\section*{Lower bound on retarded self-diffusion and the implied mechanism share}

\subsection*{Premises and result}

Consider a cubic elemental crystal with $C_0$ lattice sites per unit volume, held at fixed temperature and Fermi level. The concentrations of self-interstitials and vacancies, each summed over its charge states, are $C_I$ and $C_V$, and $D$ is the tracer self-diffusion coefficient. An asterisk marks a value in thermal equilibrium. Define
\begin{equation}
s=\frac{C_I}{C_I^*},\qquad v=\frac{C_V}{C_V^*},\qquad r=\frac{D}{D^*}.
\end{equation}
Interstitial injection means $s>1$, and retardation means $r<1$. An observed value of $r$ is written $R$. The fraction of $D^*$ carried by interstitials is the equilibrium interstitial share $F$, with $0<F<1$. The premises are:

\begin{itemize}
\item[(P1)] Atoms move by way of self-interstitials and vacancies, and by no third mechanism.
\item[(P2)] The defects are dilute: their jump rates and correlation factors do not depend on $C_I$ or $C_V$, and displacements caused by different defects are uncorrelated.
\item[(P3)] Recombination and pair generation are in local equilibrium, $C_IC_V=C_I^*C_V^*$, that is, $sv=1$.
\end{itemize}

\textbf{Result.} Under these premises, for every $s>0$,
\begin{equation}\label{eq:bound}
\frac{D}{D^*}=Fs+\frac{1-F}{s}\;\ge\;2\sqrt{F(1-F)}.
\end{equation}
An observed ratio $0<R<1$ therefore requires
\begin{equation}\label{eq:share}
F\le F_-=\frac{1-\sqrt{1-R^2}}{2}
\qquad\text{or}\qquad
F\ge F_+=\frac{1+\sqrt{1-R^2}}{2}.
\end{equation}
Retardation at $s>1$ selects the first alternative, and retardation at $s<1$ selects the second. Under injection, the lower bound on $D/D^*$ and the limit $F\le F_-$ remain valid when (P3) is weakened to $sv\ge1$, and they also hold for averages over an anneal.

\subsection*{Problem 1. The two contributions to self-diffusion}

Each defect of kind $X$ ($I$ or $V$) causes $\nu_X$ atomic displacements per unit time, of length $\lambda_X$ and without preferred direction. Show from (P1) and (P2) that
\begin{equation}\label{eq:linear}
r=Fs+(1-F)v,
\end{equation}
and express $F$ through the defect parameters.

\textbf{Solution.} The displacements are shared among $C_0$ atoms per unit volume, so in a time $t$ a tagged atom makes on average $n=\nu_XC_Xt/C_0$ steps of kind $X$. Let $\theta_j$ be the angle between two such steps that lie $j$ apart in the sequence. Squaring the vector sum of $n$ steps and averaging gives
\begin{equation}
\langle \ell_X^2\rangle=n\lambda_X^2\left[1+2\sum_{j=1}^{n-1}\left(1-\frac{j}{n}\right)\langle\cos\theta_j\rangle\right].
\end{equation}
We take the correlations to be absolutely summable, so that the bracket tends at large $n$ to a constant, the correlation factor $f_X$. By (P2) the cross term between the two kinds of step vanishes, and their mean-square displacements add. The Einstein relation $\langle\ell^2\rangle=6Dt$, valid at long times in three dimensions, then yields
\begin{equation}
D=d_IC_I+d_VC_V,\qquad d_X=\frac{f_X\nu_X\lambda_X^2}{6C_0}.
\end{equation}
By (P2) the coefficients $d_X$ keep their equilibrium values. Inserting $C_I=sC_I^*$ and $C_V=vC_V^*$ and dividing by $D^*$ gives \eqref{eq:linear}, with
\begin{equation}
F=\frac{d_IC_I^*}{d_IC_I^*+d_VC_V^*}.
\end{equation}
Thus $F$ is a share of the transport, in which each concentration is weighted by its coefficient $d_X$.

\subsection*{Problem 2. The response of the vacancies}

In a uniform region, a source that creates no vacancies holds $s$ constant. Interstitials and vacancies recombine at the rate $kC_IC_V$ per unit volume, and pairs are generated thermally at a constant rate. Vacancies are also exchanged with fixed sources and sinks, which by themselves would restore $C_V^*$ with a time constant $\tau$. Find the steady value of $v$ and the limit in which (P3) holds.

\textbf{Solution.} Detailed balance in equilibrium fixes the generation rate at $kC_I^*C_V^*$. The vacancy balance is
\begin{equation}
\frac{dC_V}{dt}=k\left(C_I^*C_V^*-C_IC_V\right)+\frac{C_V^*-C_V}{\tau}.
\end{equation}
Multiply by $\tau/C_V^*$ and introduce $\kappa=kC_I^*\tau$, the equilibrium ratio of vacancy loss by recombination to loss at the sinks:
\begin{equation}
\tau\frac{dv}{dt}=\kappa(1-sv)+1-v.
\end{equation}
This linear equation relaxes with the time constant $\tau/(1+\kappa s)$ to the steady state
\begin{equation}\label{eq:steady}
v=\frac{1+\kappa}{1+\kappa s},\qquad sv-1=\frac{s-1}{1+\kappa s}.
\end{equation}
Premise (P3) is the limit $\kappa\to\infty$. At finite $\kappa$ and $s\ge1$, the second relation gives $0\le sv-1<1/\kappa$. Injection thus depletes the vacancies, but the steady value of $v$ does not fall below $1/s$.

\subsection*{Problem 3. The lower bound and the range of retardation}

Prove \eqref{eq:bound}. Find the value of $s$ at which equality holds, the share of the transport carried by interstitials there, and the range of $s$ in which diffusion is retarded.

\textbf{Solution.} Setting $v=1/s$ in \eqref{eq:linear} gives $r=Fs+(1-F)/s$. Both terms are positive, so a square can be completed:
\begin{equation}\label{eq:square}
r=2\sqrt{F(1-F)}+\left(\sqrt{Fs}-\sqrt{\frac{1-F}{s}}\right)^2.
\end{equation}
The square is non-negative, which proves \eqref{eq:bound}. It vanishes at $s=s_0$, where $r$ takes its minimum:
\begin{equation}\label{eq:min}
s_0=\sqrt{\frac{1-F}{F}},\qquad r_{\min}=2\sqrt{F(1-F)}.
\end{equation}
The share of the perturbed diffusivity carried by interstitials is
\begin{equation}\label{eq:phi}
\varphi=\frac{Fs}{r}=\frac{s^2}{s^2+s_0^2}.
\end{equation}
At the minimum $\varphi=1/2$: the two mechanisms contribute equally there, whatever the value of $F$.

The identities $Fs_0^2=1-F$ and $F(1+s_0^2)=1$ give the factorisation
\begin{equation}\label{eq:window}
r-1=\frac{F}{s}\,(s-1)\left(s-s_0^2\right).
\end{equation}
Diffusion is therefore retarded when $s$ lies strictly between $1$ and $s_0^2$, and enhanced when $s$ lies beyond either end. For $F<1/2$ the interval lies at $s>1$, and for $F>1/2$ it lies at $s<1$. For $F=1/2$ it is empty and $r_{\min}=1$.

\subsection*{Problem 4. From an observed ratio to the share}

A ratio $0<R<1$ is observed, and $s$ is unknown. Prove \eqref{eq:share}, and show that every share satisfying it can produce the observed ratio.

\textbf{Solution.} The condition $r=R$ is the quadratic equation $Fs^2-Rs+(1-F)=0$, with the roots
\begin{equation}\label{eq:roots}
s_\pm=\frac{R\pm\sqrt{R^2-4F(1-F)}}{2F}.
\end{equation}
They are real when the discriminant is non-negative, which is the condition $R\ge r_{\min}$. The discriminant factorises as
\begin{equation}
R^2-4F(1-F)=(2F-1)^2-(1-R^2)=4(F-F_-)(F-F_+).
\end{equation}
It is negative for $F_-<F<F_+$. These shares are excluded, which proves \eqref{eq:share}.

Conversely, let $F$ satisfy \eqref{eq:share}. The roots are then real, and both are positive because their sum $R/F$ and their product $s_0^2$ are positive. Each root reproduces $R$, so the limits cannot be tightened from $R$ alone. The sum of the roots also gives $Fs_+/R+Fs_-/R=1$: the two states with the same diffusivity have the interstitial and vacancy shares interchanged.

Rationalising the numerator of $F_-$ gives
\begin{equation}
F_-=\frac{R^2}{2\left(1+\sqrt{1-R^2}\right)},\qquad\text{so that}\qquad \frac{R^2}{4}<F_-<\frac{R^2}{2}.
\end{equation}
Since $1-F_+=F_-$, the minority mechanism carries less than $R^2/2$ of the equilibrium diffusivity in either alternative.

\subsection*{Problem 5. Choosing the alternative}

Show that the sign of $s-1$ decides between the alternatives in \eqref{eq:share}. For injection with a known $s$, find $F$ and compare it with $F_-$.

\textbf{Solution.} The ratio $r$ is unchanged when $F$ is replaced by $1-F$ and $s$ by $1/s$, so $R$ by itself cannot identify the majority mechanism. If $s>1$ and $R<1$, equation \eqref{eq:window} requires $s_0^2>s>1$. Then $F<1/2$, and since $F_+>1/2$ it follows that $F\le F_-$. If $s<1$, the same equation requires $s_0^2<s<1$, hence $F>1/2$ and $F\ge F_+$.

For a known $s>1$, the quadratic of Problem 4 is a linear equation for $F$:
\begin{equation}\label{eq:known}
F=\frac{Rs-1}{s^2-1}.
\end{equation}
A positive share requires $s>1/R$, so the reading also sets a lower limit on the supersaturation. With $F_-+F_+=1$ and $F_-F_+=R^2/4$, subtraction gives
\begin{equation}
F_--F=\frac{F_-s^2-Rs+F_+}{s^2-1}=\frac{F_-}{s^2-1}\left(s-\frac{R}{2F_-}\right)^2.
\end{equation}
Thus $F_-$ is the largest value of \eqref{eq:known} over all $s>1$, and it is reached at $s=R/(2F_-)$.

\subsection*{Problem 6. Finite recombination and varying injection}

(a) Replace (P3) by $s\ge1$ and $sv\ge1$. Show that $r\ge r_{\min}$, and that $R<1$ still implies $F\le F_-$. (b) Find the minimum of $r$ for the steady state \eqref{eq:steady}. (c) Extend (a) to the broadening of a tracer profile when $s$ and $v$ are uniform in space but vary in time.

\textbf{Solution.} (a) With $v\ge1/s$, equation \eqref{eq:linear} gives
\begin{equation}\label{eq:chain}
r\ge Fs+\frac{1-F}{s}\ge r_{\min}.
\end{equation}
The condition $R\ge r_{\min}$ again excludes $F_-<F<F_+$. If $F\ge1/2$, then $s_0^2\le1\le s$, and by \eqref{eq:window} the middle expression is at least $1$. A reading $R<1$ therefore leaves $F\le F_-$.

(b) Put $u=1+\kappa s$. Equations \eqref{eq:linear} and \eqref{eq:steady} give
\begin{equation}
r=\frac{Fu}{\kappa}+\frac{(1-F)(1+\kappa)}{u}-\frac{F}{\kappa}.
\end{equation}
Completing the square as in \eqref{eq:square} places the minimum at $u=s_0\sqrt{\kappa(1+\kappa)}$, that is, at
\begin{equation}\label{eq:kappa}
s_\kappa=\frac{s_0\sqrt{\kappa(1+\kappa)}-1}{\kappa},\qquad
r_\kappa=r_{\min}\sqrt{1+\frac{1}{\kappa}}-\frac{F}{\kappa}.
\end{equation}
This point lies at $s_\kappa>1$ when $\kappa s_0^2>1+\kappa$, or equivalently $\kappa(1-2F)>F$. Otherwise $r$ rises from $1$ throughout $s>1$, and injection causes no retardation. As $\kappa\to\infty$, equation \eqref{eq:kappa} reduces to \eqref{eq:min}.

(c) Let the normalised tracer profile $c(x,t)$ obey $\partial c/\partial t=D(t)\,\partial^2c/\partial x^2$ in an unbounded crystal, and let it decay faster than any power of $x$. Its mean position is constant. Multiplying by $x^2$ and integrating twice by parts gives $d\sigma^2/dt=2D(t)$ for its variance. The ratio obtained from an anneal of duration $t_a$ is therefore
\begin{equation}\label{eq:average}
R=\frac{\sigma^2(t_a)-\sigma^2(0)}{2D^*t_a}=\frac{1}{t_a}\int_0^{t_a}r(t)\,dt.
\end{equation}
If $s\ge1$ and $sv\ge1$ at each instant, the integrand is at least $r_{\min}$, and it is at least $1$ when $F\ge1/2$. The average obeys the same inequalities, so both conclusions of (a) hold for it.

\subsection*{Problem 7. Germanium under interstitial injection}

Model germanium as a crystal obeying (P1) to (P3), with an assumed equilibrium interstitial share $F=0.02$. All numbers below are results of this model.

(a) Find the strongest retardation and the range of retarding supersaturations. (b) Decide whether the hypothetical readings $R_1=0.4$ and $R_2=0.2$, taken under injection, are compatible with the model. (c) Find $R$ for an anneal in which $s$ rises linearly in time from $1$ to $s_0^2$. (d) Replace (P3) by \eqref{eq:steady} with an assumed $\kappa=2$, and find the minimum again.

\textbf{Solution.} (a) Equation \eqref{eq:min} gives
\begin{equation}
s_0=7,\qquad r_{\min}=0.280.
\end{equation}
At this minimum the diffusion length $\sqrt{Dt}$ is 0.529 times its equilibrium value for the same time. By \eqref{eq:window}, diffusion is retarded for $1<s<49$ and enhanced at larger $s$. The table lists the two terms of \eqref{eq:bound}, their sum, and the share \eqref{eq:phi}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $Fs$ & $(1-F)/s$ & $D/D^*$ & $\varphi$ \\
\hline
1 & 0.020 & 0.980 & 1 & 0.020 \\
2 & 0.040 & 0.490 & 0.530 & 0.075 \\
7 & 0.140 & 0.140 & 0.280 & 0.500 \\
20 & 0.400 & 0.049 & 0.449 & 0.891 \\
49 & 0.980 & 0.020 & 1 & 0.980 \\
100 & 2.000 & 0.010 & 2.010 & 0.995 \\
\hline
\end{tabular}
\end{center}

(b) For $R_1$, equation \eqref{eq:share} requires $F\le0.0417$ or $F\ge0.958$, and injection selects the first alternative. The assumed share satisfies it. By \eqref{eq:roots} the reading corresponds to $s_-=2.86$ or $s_+=17.1$, where interstitials carry the fractions 0.143 and 0.857 of the transport.

For $R_2$, injection requires $F\le0.0101$, which is below the assumed share. Equivalently, $R_2<r_{\min}$, and no supersaturation reproduces this reading.

(c) Averaging \eqref{eq:bound} according to \eqref{eq:average}, with $F(1+s_0^2)=1$, gives
\begin{equation}
R=\frac{F(1+s_0^2)}{2}+(1-F)\frac{\ln s_0^2}{s_0^2-1}
=\frac12+(1-F)\frac{\ln s_0^2}{s_0^2-1}=0.579.
\end{equation}
This average lies between $r_{\min}$ and $1$. It implies $F\le0.0925$, which the assumed share satisfies.

(d) The condition $\kappa(1-2F)>F$ is met, and \eqref{eq:kappa} gives $s_\kappa=8.07$ and $r_\kappa=0.333$, which exceeds $r_{\min}$. By Problem 6, no injection history with $s\ge1$ and $sv\ge1$ lowers the self-diffusion coefficient of the germanium model with $F=0.02$ below $0.280\,D^*$.

Local equilibrium, $sv=1$, is compared in the figure with finite recombination, $\kappa=2$, by plotting $r$ against $s$ at $F=0.02$. The first curve touches the bound $r_{\min}=0.280$ at $s_0=7$, while the second stays above it, with a shallower minimum of 0.333 at $s_\kappa=8.07$. At large $s$, where interstitials carry nearly all the transport, the curves merge, and retardation gives way to enhancement near $s=49$.

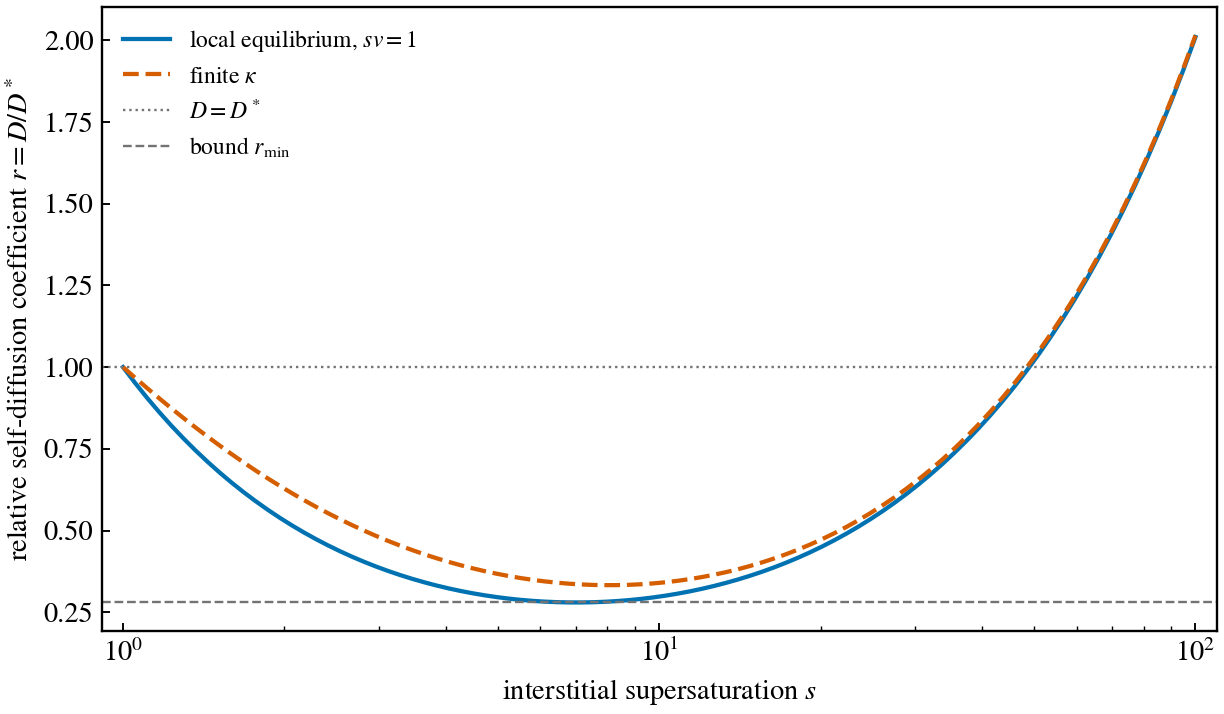

